# Spin degeneracy from inversion combined with time reversal

> Time reversal $T$ and inversion $P$ each reverse the wave vector. Their product keeps it fixed and squares to $-1$. The levels therefore pair up at every $\mathbf k$, and each pair has zero total spin and zero traced Berry curvature. By itself, $T$ forces pairs at $\mathbf k=\mathbf G/2$.

The comments below supply the premises and the proof of this argument, phrase by phrase, and then apply it to a model antiferromagnet.

### 1. Before the first word: the premises

We consider one electron of mass $m$ and spin $\hbar\boldsymbol\sigma/2$, where $\boldsymbol\sigma$ denotes the Pauli matrices, with the static Hamiltonian

$$H[V,\mathbf b]=\frac{\mathbf p^2}{2m}+V(\mathbf r)+\frac{\hbar}{4m^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)+\mathbf b(\mathbf r)\cdot\boldsymbol\sigma. \tag{1}$$

The potential energy $V$ and the exchange field $\mathbf b$ are real, smooth and periodic on a common lattice. For a magnet this is the lattice of the magnetic cell. Its reciprocal lattice vectors are called $\mathbf G$.

All operators act on the two-component wave function of the electron, with $V$ and $\mathbf b$ held fixed. An operator $A$ is a symmetry if $AHA^{-1}=H$.

### 2. At "time reversal and inversion": what the operators do

With $K$ for complex conjugation in the position representation and in the $\sigma_z$ basis, define

$$T=-i\sigma_yK,\qquad T\begin{pmatrix}\psi_\uparrow\\ \psi_\downarrow\end{pmatrix}=\begin{pmatrix}-\psi_\downarrow^*\\ \psi_\uparrow^*\end{pmatrix},\qquad (P\psi)(\mathbf r)=\psi(-\mathbf r).$$

Applying the middle formula twice returns $-\psi$, so $T^2=-1$. Inversion is unitary, leaves the spin components alone, commutes with $T$ and obeys $P^2=1$. We write $\Theta=PT$.

Both $T$ and $\Theta$ are antiunitary: they conjugate numerical factors, and inserting the components into the scalar product gives

$$\langle\Theta\phi|\Theta\psi\rangle=\langle\psi|\phi\rangle, \tag{2}$$

with the same relation for $T$.

Conjugation by $K$ reverses $\mathbf p=-i\hbar\nabla$ and the imaginary matrix $\sigma_y$. Conjugation by $\sigma_y$ reverses $\sigma_x$ and $\sigma_z$. Together they reverse all three spin components, and the transformation rules are:

| Operation | $\mathbf r$ | $\mathbf p$ | $\boldsymbol\sigma$ | $i$ |
|---|---|---|---|---|
| $P$ | $-\mathbf r$ | $-\mathbf p$ | $\boldsymbol\sigma$ | $i$ |
| $T$ | $\mathbf r$ | $-\mathbf p$ | $-\boldsymbol\sigma$ | $-i$ |
| $\Theta$ | $-\mathbf r$ | $\mathbf p$ | $-\boldsymbol\sigma$ | $-i$ |

### 3. At "their product": neither factor has to be a symmetry

Let $\bar V(\mathbf r)=V(-\mathbf r)$ and $\bar{\mathbf b}(\mathbf r)=\mathbf b(-\mathbf r)$. Under $T$ the spin–orbit term acquires two minus signs, from $\boldsymbol\sigma$ and from $\mathbf p$, and is unchanged. Under $P$ the gradient becomes $(\nabla V)(-\mathbf r)=-\nabla\bar V(\mathbf r)$, and this sign cancels that of $\mathbf p$. Hence

$$PHP^{-1}=H[\bar V,\bar{\mathbf b}],\qquad THT^{-1}=H[V,-\mathbf b],\qquad \Theta H\Theta^{-1}=H[\bar V,-\bar{\mathbf b}].$$

The product is therefore a symmetry if

$$V(-\mathbf r)=V(\mathbf r),\qquad \mathbf b(-\mathbf r)=-\mathbf b(\mathbf r). \tag{3}$$

For $\mathbf b=0$ this describes a nonmagnetic centrosymmetric crystal, in which $P$ and $T$ are symmetries separately. For a nonzero odd $\mathbf b$, each of $P$ and $T$ changes $H$ by $-2\,\mathbf b\cdot\boldsymbol\sigma$, so both are broken while their product survives. An odd periodic field has zero cell average, and it takes opposite values at points related by inversion. This second case is an antiferromagnet whose opposite sublattices are inversion partners.

### 4. At "keeps it fixed": no spin labels are needed

By Bloch's theorem the eigenstates can be written $\psi=e^{i\mathbf k\cdot\mathbf r}u$ with a lattice-periodic spinor $u$. This spinor is an eigenvector of

$$H(\mathbf k)=e^{-i\mathbf k\cdot\mathbf r}He^{i\mathbf k\cdot\mathbf r},$$

whose levels are discrete and of finite multiplicity. Scalar products of periodic spinors are taken over one cell. Equation (2) holds for them too, because a periodic integrand has the same integral over a cell and over the inverted cell.

In the factor $e^{i\mathbf k\cdot\mathbf r}$, time reversal flips $i$ and inversion flips $\mathbf r$. If $T$ is a symmetry, then $TH(\mathbf k)T^{-1}=H(-\mathbf k)$, and each state at $\mathbf k$ has a partner at $-\mathbf k$ with the same energy and opposite spin expectation. If $P$ is a symmetry, there is a partner at $-\mathbf k$ with the same energy and the same spin expectation. When $\sigma_z$ commutes with $H$, these statements can be written $E_\uparrow(\mathbf k)=E_\downarrow(-\mathbf k)$ and $E_\sigma(\mathbf k)=E_\sigma(-\mathbf k)$.

The product flips both $i$ and $\mathbf r$, so it commutes with $e^{i\mathbf k\cdot\mathbf r}$. If $\Theta$ is a symmetry, it follows that

$$\Theta H(\mathbf k)\Theta^{-1}=H(\mathbf k)\quad\text{for every }\mathbf k. \tag{4}$$

This step uses no conserved spin component and thus holds with spin–orbit coupling of any strength. It also makes no comparison between $\mathbf k$ and $-\mathbf k$. Comment 10 gives a Hamiltonian that obeys (4) and has $E(\mathbf k)\ne E(-\mathbf k)$.

### 5. At "squares to −1": the sign is no convention

Since $P$ and $T$ commute,

$$\Theta^2=P^2T^2=-1. \tag{5}$$

A phase factor cannot alter this sign, because antilinearity gives $(e^{i\varphi}\Theta)^2=e^{i\varphi}e^{-i\varphi}\Theta^2$. Nor can a shift of the inversion centre to $\mathbf r_0$, because $\mathbf r\to2\mathbf r_0-\mathbf r$ applied twice is again the identity.

The sign does depend on how the spatial operation acts on spin. A twofold rotation $C_{2z}$ acts on spinors as $-i\sigma_z$, whose square is $-1$, the double-group element for a full turn. The product $A=C_{2z}T$ fixes each $\mathbf k$ in the plane $k_z=0$, but its spin part is $i\sigma_xK$, so $A^2=+1$. Then $u+Au$ is mapped onto itself, and if that sum vanishes, $iu$ is mapped onto itself. A single state can carry such a symmetry. Fixing $\mathbf k$ and squaring to $-1$ are thus two separate requirements.

### 6. At "therefore pair up": the partner is a new state

Let $H(\mathbf k)u=Eu$ with $u$ normalized. By (4) and because $E$ is real, $\Theta u$ is an eigenvector with the same energy. By (2) it is normalized. Now put $\phi=\Theta u$ and $\psi=u$ in (2), and use (5):

$$\langle u|\Theta u\rangle=\langle\Theta^2u|\Theta u\rangle=-\langle u|\Theta u\rangle=0. \tag{6}$$

The two states are orthogonal. This is Kramers' theorem, applied at one wave vector.

Suppose that the level contains a further state $v$ orthogonal to both. Then $\langle\Theta u|\Theta v\rangle=\langle v|u\rangle=0$ and $\langle u|\Theta v\rangle=\langle\Theta^2v|\Theta u\rangle=-\langle v|\Theta u\rangle=0$. So $v$ and $\Theta v$ form a second pair, orthogonal to the first. Repeating the step exhausts the level.

**If $PT$ is a symmetry, every level at every $\mathbf k$ has even multiplicity.** Each band is at least twofold degenerate, and where two such doublets meet the multiplicity is four.

### 7. At "zero total spin": a trace vanishes

Take a Hermitian operator $O$ with $\Theta O\Theta^{-1}=\eta O$, and call it even for $\eta=+1$ and odd for $\eta=-1$. In the basis $u_1=u$, $u_2=\Theta u$, equations (2) and (5) give

$$O_{22}=\eta\langle\Theta u|\Theta Ou\rangle=\eta\langle Ou|u\rangle=\eta\,O_{11},$$

$$O_{12}=\langle\Theta O\Theta u|\Theta u\rangle=\eta\langle O\Theta^2u|\Theta u\rangle=-\eta\,O_{12}.$$

Within the pair, the two kinds of operator therefore have the matrices

$$O_{\rm even}=\begin{pmatrix}O_{11}&0\\0&O_{11}\end{pmatrix},\qquad O_{\rm odd}=\begin{pmatrix}O_{11}&O_{12}\\O_{12}^*&-O_{11}\end{pmatrix}. \tag{7}$$

Spin is odd, so

$$\langle u_1|\boldsymbol\sigma|u_1\rangle+\langle u_2|\boldsymbol\sigma|u_2\rangle=0. \tag{8}$$

The sum is a trace and has the same value in every orthonormal basis of the pair. The separate terms depend on the basis and need not vanish. If the occupation of a state is a function of its energy, the partners are equally occupied and the net spin is zero at each $\mathbf k$.

A staggered spin $g(\mathbf r)\boldsymbol\sigma$, with $g$ real, periodic and odd in $\mathbf r$, acquires two minus signs and is even. By (7) the partners carry the same staggered spin, so their contributions add. Antiferromagnetic order is thereby compatible with (8).

A perturbation that is even preserves (4) and hence the pairing. An odd one splits an isolated doublet, in first-order degenerate perturbation theory, by $2\sqrt{O_{11}^2+|O_{12}|^2}$.

### 8. At "traced Berry curvature": one more premise

Assume that the doublet is separated from all other levels in a neighbourhood of $\mathbf k$. Its projector $\Pi=|u_1\rangle\langle u_1|+|u_2\rangle\langle u_2|$ is then smooth there, and a smooth orthonormal basis can be chosen locally. With $\partial_\mu=\partial/\partial k_\mu$, define the connection and the curvature by

$$\mathcal A^\mu_{jn}=i\langle u_j|\partial_\mu u_n\rangle,\qquad \mathcal F_{\mu\nu}=i\,\Pi\,[\partial_\mu\Pi,\partial_\nu\Pi]\,\Pi. \tag{9}$$

To relate the two, differentiate $\Pi u_n=u_n$, which gives $(\partial_\mu\Pi)u_n=(1-\Pi)\partial_\mu u_n$. Then

$$\langle u_j|\mathcal F_{\mu\nu}|u_n\rangle=i\langle\partial_\mu u_j|(1-\Pi)|\partial_\nu u_n\rangle-(\mu\leftrightarrow\nu).$$

In the trace, the terms containing $\Pi$ combine to $-i\operatorname{tr}[\mathcal A^\mu,\mathcal A^\nu]=0$. What remains is

$$\operatorname{tr}\mathcal F_{\mu\nu}=\partial_\mu\operatorname{tr}\mathcal A^\nu-\partial_\nu\operatorname{tr}\mathcal A^\mu,$$

the sum of the ordinary Berry curvatures of the two basis states.

The commutator of two Hermitian operators is anti-Hermitian, so the factor $i$ makes $\mathcal F_{\mu\nu}$ Hermitian. The operator $\Theta$ maps the doublet onto itself and thus commutes with $\Pi$. Since $\Theta$ does not depend on $\mathbf k$, it commutes with $\partial_\mu\Pi$ as well. It does reverse the explicit $i$ in (9). The curvature is therefore odd, and (7) gives

$$\operatorname{tr}\mathcal F_{\mu\nu}(\mathbf k)=0. \tag{10}$$

This holds point by point, before any integration over the Brillouin zone. The $2\times2$ curvature matrix itself can be nonzero, with two opposite eigenvalues.

### 9. At "by itself": what is left without inversion

Now let $T$ be the one symmetry assumed besides the lattice translations. It sends a Bloch state $\psi$ at $\mathbf k$ to one at $-\mathbf k$ with the same energy. The proof of (6), applied with $T$, gives a degeneracy at one wave vector when these two labels describe the same translation eigenvalues, that is, when

$$-\mathbf k=\mathbf k-\mathbf G,\qquad\text{or}\qquad\mathbf k=\mathbf G/2. \tag{11}$$

In $D$ dimensions, each coordinate of such a $\mathbf k$ along a primitive reciprocal vector is $0$ or $1/2$ modulo $1$. There are $2^D$ inequivalent points.

A counterexample shows that $T$ forces nothing at the other points. For $D\le3$, take one orbital per cell, primitive vectors $\mathbf a_j$, a real nonzero energy $\gamma$ and

$$H_T(\mathbf k)=\gamma\sum_{j=1}^D\sigma_j\sin(\mathbf k\cdot\mathbf a_j).$$

Time reversal flips each $\sigma_j$, so $TH_T(\mathbf k)T^{-1}=H_T(-\mathbf k)$. The eigenvalues are $\pm\gamma\,[\sum_j\sin^2(\mathbf k\cdot\mathbf a_j)]^{1/2}$. They coincide if and only if every $\mathbf k\cdot\mathbf a_j$ is a multiple of $\pi$, which is condition (11).

### 10. Beside the whole argument: a model with $PT$ but neither $P$ nor $T$

The pairing and the trace rules (8) and (10) rest on a Hermitian $H(\mathbf k)$, an antiunitary $\Theta$ that is independent of $\mathbf k$, and equations (4) and (5), together with $\Theta\boldsymbol\sigma\Theta^{-1}=-\boldsymbol\sigma$ for the spin and an isolated doublet for the curvature. They therefore apply to any tight-binding model with these properties. The following one is of the CuMnAs type in the sense that it is an antiferromagnet with $PT$ but neither $P$ nor $T$.

Take a square lattice of constant $a$ with two sites per cell, A at $(a/4,a/4,z_0)$ and B at the opposite point. Each site carries one real orbital that is even under inversion about that site. The Bloch sums contain the phases of the actual site positions, and the curvature is computed from the four-component eigenvectors in this basis. Pauli matrices $\tau_i$ act on the sublattice index, with $\tau_z=+1$ on A. Inversion exchanges the sites, so its matrix is $\tau_x$ and $\Theta=\tau_x(-i\sigma_y)K$.

The model has a hopping $-t$ between neighbouring A and B sites, a spin–orbit hopping of strength $\lambda$ with opposite signs on the two sublattices, and an exchange field $\pm J$ along $x$:

$$H(\mathbf k)=\mathbf d\cdot\boldsymbol\Gamma,\qquad \boldsymbol\Gamma=(\tau_x,\ \tau_z\sigma_x,\ \tau_z\sigma_y),$$

$$\mathbf d=\Big(-4t\cos\frac{k_xa}{2}\cos\frac{k_ya}{2},\ \ J-\lambda\sin k_ya,\ \ \lambda\sin k_xa\Big). \tag{12}$$

**Symmetry.** The operator $\Theta$ preserves $\tau_x$ and reverses both $\tau_z$ and $\boldsymbol\sigma$. All three $\Gamma_i$ are even, and (4) holds. Each of $P$ and $T$ reverses $\Gamma_2$ and $\Gamma_3$, which gives

$$PH(\mathbf k)P^{-1}-H(-\mathbf k)=TH(\mathbf k)T^{-1}-H(-\mathbf k)=-2J\tau_z\sigma_x.$$

Both are broken for $J\neq0$.

**Bands.** The $\Gamma_i$ are traceless, anticommute and square to $1$. With $d=|\mathbf d|$ we get $H^2=d^2$, so the levels are $E_\pm=\pm d$, each twofold. For $J>\lambda>0$ the component $d_2$ is positive, and the doublets are isolated at every $\mathbf k$. From $d(-\mathbf k)^2-d(\mathbf k)^2=4J\lambda\sin k_ya$ follows

$$E_-(\mathbf k)-E_-(-\mathbf k)=\frac{4J\lambda\sin k_ya}{d(\mathbf k)+d(-\mathbf k)}. \tag{13}$$

**Spin.** The lower doublet has the projector $\Pi=(1-\hat{\mathbf d}\cdot\boldsymbol\Gamma)/2$, with $\hat{\mathbf d}=\mathbf d/d$. The matrix $M=\tau_x\sigma_z=-i\Gamma_1\Gamma_2\Gamma_3$ commutes with each $\Gamma_i$, squares to $1$ and is odd under $\Theta$. The partners can thus be labelled $M=+1$ and $M=-1$. Multiplying $\{\hat{\mathbf d}\cdot\boldsymbol\Gamma,\Gamma_i\}=2\hat d_i$ by $\Pi$ on both sides, and using $\sigma_z=\Gamma_1M$, gives

$$\Pi\Gamma_i\Pi=-\hat d_i\,\Pi,\qquad \Pi\sigma_z\Pi=-\hat d_1\,M\Pi. \tag{14}$$

The components $\sigma_x$ and $\sigma_y$ anticommute with $M$, so their expectation values vanish in these two states.

**Curvature.** For $i\ne j$ we have $\Gamma_i\Gamma_j=iM\sum_l\epsilon_{ijl}\Gamma_l$, and therefore

$$[\partial_x\Pi,\partial_y\Pi]=\frac i2\,M\,(\partial_x\hat{\mathbf d}\times\partial_y\hat{\mathbf d})\cdot\boldsymbol\Gamma.$$

Both derivatives of the unit vector are perpendicular to it, so their cross product is a multiple $w\,\hat{\mathbf d}$. With $\hat{\mathbf d}\cdot\boldsymbol\Gamma\,\Pi=-\Pi$, definition (9) becomes

$$\mathcal F_{xy}=\frac w2\,M\Pi,\qquad w=\frac{\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)}{d^3}. \tag{15}$$

**Breaking the product.** A sublattice potential $\Delta\tau_z$ with $\Delta>0$ is odd under $\Theta$. The matrix $d_2\sigma_x+d_3\sigma_y$ commutes with $H+\Delta\tau_z$ and has the eigenvalues $\pm\rho$, where $\rho=(d_2^2+d_3^2)^{1/2}$. In its two eigenspaces the Hamiltonian reduces to $d_1\tau_x+(\Delta\pm\rho)\tau_z$. The lower doublet therefore splits by

$$\delta=\sqrt{d_1^2+(\rho+\Delta)^2}-\sqrt{d_1^2+(\rho-\Delta)^2}. \tag{16}$$

### 11. The numbers at one wave vector

Take the assumed parameters $a$ = 0.4 nm, $t$ = 0.25 eV, $\lambda$ = 0.2 eV and $J$ = 0.6 eV. All results below belong to this model. At $\mathbf k=(\pi/3a,\ \pi/2a)$, equation (12) gives $d_1$ = −0.612 eV, $d_2$ = 0.400 eV and $d_3$ = 0.173 eV.

At $k_ya=\pi/2$ the derivative $\partial_y\mathbf d$ points along the first axis, and (15) reduces to

$$w=\frac{d_2\,(\partial_xd_3)(\partial_yd_1)}{d^3}=\frac{\sqrt2\,a^2t\lambda(J-\lambda)\cos(k_xa/2)\cos k_xa}{d^3}.$$

Equations (14) and (15) then give, for the lower doublet:

| Quantity | State $M=+1$ | State $M=-1$ | Behaviour under $\Theta$ |
|---|---|---|---|
| Energy (eV) | −0.752 | −0.752 | even |
| Staggered spin $\langle\tau_z\sigma_x\rangle$ | −0.532 | −0.532 | even |
| Staggered spin $\langle\tau_z\sigma_y\rangle$ | −0.230 | −0.230 | even |
| Spin $\langle\sigma_z\rangle$ | 0.815 | −0.815 | odd |
| Curvature $\mathcal F_{xy}$ (Å$^2$) | 0.231 | −0.231 | odd |

The even quantities agree between the partners. The odd ones are nonzero in each state and cancel in the sum, as (8) and (10) require.

At $-\mathbf k$ the lower level is again twofold, but it lies at −1.02 eV, which by (13) is 271 meV below the level at $\mathbf k$. Adding an assumed sublattice potential $\Delta$ = 20 meV breaks $PT$, and by (16) the doublet at $\mathbf k$ splits by 23.2 meV.

The component $k_y$ runs across the Brillouin zone in the figure, which shows the lower doublet at $k_x=\pi/3a$ with $t$, $\lambda$ and $J$ as above. For $\Delta=0$ the band is twofold at every $k_y$ although it is not symmetric in $k_y$; since the energy is even in $k_x$, the two marked lines pick out the levels at $\mathbf k$ and $-\mathbf k$. With $\Delta$ = 20 meV the pair separates along the whole line into two single branches, whose distance is given by (16).

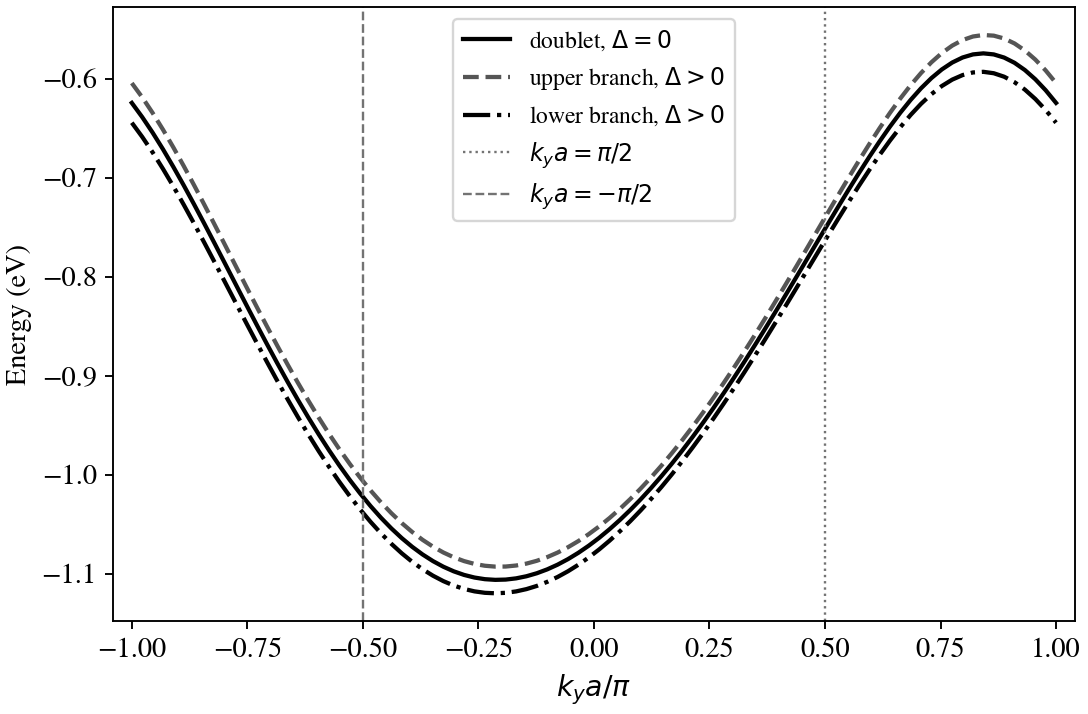

